Burial-delayed onset of islands in alloy growth

Suppose that indium floats on a growing InGaAs film and that islands need a certain floating amount. Each new monolayer buries part of the floating indium, so the amount builds up gradually and levels off. Islands then start late, and below a threshold indium content they do not start at all. A model with two states per atom gives both results in closed form.

1. The two-state model

InₓGa₁₋ₓAs is deposited on GaAs at a constant temperature T, one monolayer (ML) in each cycle of duration τ. The number n counts deposited monolayers. Amounts of indium are given in ML, that is, in atoms per group-III site of one layer. The premises are:

(a) Each cycle delivers x ML of indium at its start. None evaporates. The surface is laterally uniform and initially free of indium.

(b) A mobile indium atom has two states: a layer state in the top of the crystal, and a floating state that is lower in energy by Es.

(c) At the start of a cycle the new material covers the floating atoms, so all mobile atoms, old and new, begin in the layer state. At the end of the cycle, atoms in the layer state are buried for good. Floating atoms stay mobile.

(d) Atoms hop independently, at rates that do not depend on how full either state is. The floating state therefore has no capacity limit.

(e) Islands start at the end of the first cycle in which the floating amount reaches a fixed value c > 0. Strain enters the model through this parameter.

The equations below describe the flat film up to that cycle.

2. One cycle: the fraction that floats up

Take thermally activated hops with attempt frequency ν and a barrier Eb for leaving the layer state. With Boltzmann's constant kB, the upward and downward rates are

u = ν exp(−Eb/(kB T)),   d = u exp(−Es/(kB T)).

The probability p that an atom is floating at time t within a cycle obeys

dp/dt = u(1 − p) − d p,   p(0) = 0.   (1)

It relaxes at the rate u + d toward the equilibrium value Req = u/(u + d). Its value at the end of the cycle is the segregation fraction

R = Req [1 − exp(−(u + d)τ)],   Req = 1/[1 + exp(−Es/(kB T))].   (2)

Thus 0 < R < 1. By premises (c) and (d), R is the same for every mobile atom in every cycle.

3. Many cycles: the floating amount

Let sₙ be the floating amount after cycle n. During that cycle the mobile indium is the old floating amount plus the new supply, sₙ₋₁ + x. A fraction R of it ends up floating, and the rest, bₙ, is buried:

sₙ = R(sₙ₋₁ + x),   bₙ = (1 − R)(sₙ₋₁ + x),   s₀ = 0.   (3)

The first steps are s₁ = xR and s₂ = x(R + R²). Each further cycle adds the next power of R, and the geometric sum gives

sₙ = xR(1 − Rⁿ)/(1 − R).   (4)

Equation (3) also gives bₙ = sₙ(1 − R)/R, so

bₙ = x(1 − Rⁿ).   (5)

The amount buried per cycle rises toward the supply x. The floating amount rises toward the ceiling

s∞ = xR/(1 − R)

and stays below it at every finite n.

4. Onset and threshold

Treat n in (4) as a continuous variable and set sₙ = c. Then Rⁿ = 1 − c(1 − R)/(xR), and the crossing lies at

n* = ln[1 − c(1 − R)/(xR)]/ln R.   (6)

Because sₙ increases with n, islands start in cycle N, the smallest whole number not below n*.

A finite crossing requires a positive argument of the logarithm, which is the same as s∞ > c. Islands therefore never start if

x ≤ xc,   where xc = c(1 − R)/R.   (7)

Equality belongs to the flat case, since the floating amount then approaches c without reaching it. In terms of the threshold, (6) reads

n* = ln[x/(x − xc)]/ln(1/R),

so the onset diverges logarithmically as x falls to xc.

The delay comes from burial. Adding the two parts of (3) and summing over cycles gives the balance

n x = sₙ + b₁ + … + bₙ.

Without burial, in the limit R → 1, the floating amount would be n x and would reach c at n = c/x. With burial, the supply must also cover b₁ + … + bₙ, so N > c/x. A larger R raises every term of the geometric sum and moves the crossing earlier.

5. Numbers

Take x = 0.5 and a growth temperature of 480 °C (753 K). The assumed parameters are ν = 10¹³ s⁻¹, Eb = 1.8 eV, Es = 0.1 eV, τ = 1 s and c = 1.2 ML. All results below belong to this model and are not measured properties of InGaAs.

The rates are u = 9.02 s⁻¹ and d = 1.93 s⁻¹. The exponential in (2) equals 1.76 × 10⁻⁵, and R = 0.8236. Equations (4) and (5) give, in ML:

n | supplied so far, n x | buried in this cycle, bₙ | floating, sₙ
1 | 0.500 | 0.088 | 0.412
2 | 1.000 | 0.161 | 0.751
3 | 1.500 | 0.221 | 1.030
4 | 2.000 | 0.270 | 1.260

The floating amount passes c between the third and fourth cycles. Equation (6) agrees: n* = 3.72, so N = 4. Without burial the crossing would lie at 2.40 ML, so burial delays it by 1.32 ML.

The threshold content is xc = 0.257. At the same R and c, other contents give:

x | ceiling s∞ (ML) | n* | N
0.25 | 1.17 | none | no islands
0.28 | 1.31 | 12.9 | 13
0.35 | 1.63 | 6.83 | 7
0.5 | 2.33 | 3.72 | 4
0.75 | 3.50 | 2.16 | 3

6. Keeping the film flat

Solved for R, condition (7) says that a film of content x stays flat if

R ≤ Rc = c/(c + x).

Here Rc = 0.706. By (2), a shorter cycle lowers R. Provided Rc < Req, as holds here, R equals Rc at the cycle time

τc = −ln(1 − Rc/Req)/(u + d).   (8)

At 480 °C this is 0.178 s. The model film thus stays flat at growth rates of 1/τc = 5.63 ML/s and above.

Cooling at a fixed cycle time slows the hops and can meet the same condition. With τ = 1 s, a numerical solution of (2) gives R = Rc at 435 °C. At 400 °C the fraction is R = 0.276, and the ceiling of 0.191 ML lies below c.

7. Comparison with the general statement

The general statement needs no hopping model. If any mechanism sends a constant fraction R of the mobile indium up at each monolayer, then (3) holds. With premises (a) and (e), equations (4) to (7) follow. The two-state model is one such mechanism, and its parameters ν, Eb, Es, τ and T act on the onset through the single number R of equation (2).

To see what the constant fraction contributes, drop it. Let Pⱼ > 0 be the probability that an atom is floating at the end of the j-th cycle counted from its delivery. Take Pⱼ to be the same for all atoms, with a finite sum L = P₁ + P₂ + …. Adding the survivors of all deliveries gives

sₙ = x(P₁ + … + Pₙ),   s∞ = xL,   xc = c/L.   (9)

The two-state model has Pⱼ = Rʲ and L = R/(1 − R) = 4.67, and (9) returns (4) and (7).

Now choose a different law with the same L:

Pⱼ = L(L + 1)/[(j + L)(j + L + 1)].

Each term equals L(L + 1) times 1/(j + L) − 1/(j + L + 1), so the sum telescopes to sₙ = xLn/(n + L + 1). Setting this equal to c gives

n* = xc(L + 1)/(x − xc).

The threshold is still 0.257, but the crossing for x = 0.5 moves from 3.72 to 6.00 ML, and it diverges as 1/(x − xc). The threshold is therefore fixed by c and the sum L, while the logarithmic onset law (6) follows from the constant fraction R at each monolayer.

The two laws draw apart as the content falls toward their common threshold: the crossing n* grows only logarithmically for a constant fraction R = 0.8236, but as 1/(x − xc), a straight line on the logarithmic axes of the plot, for the second law. Both curves are drawn against x − xc with c = 1.2 ML and L = 4.67. Both lie above the crossing without burial, c/x, which stays finite at xc.

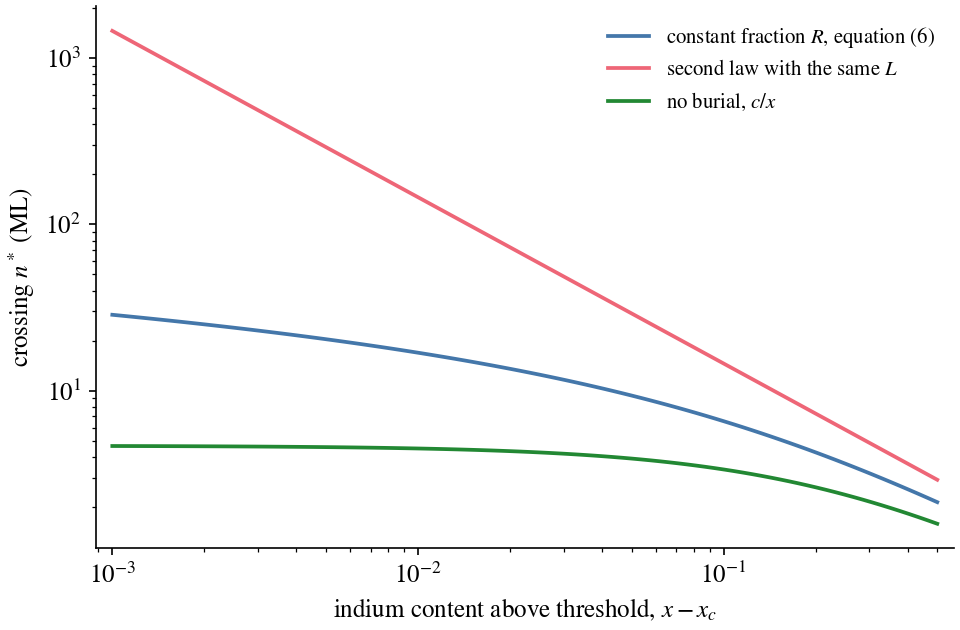

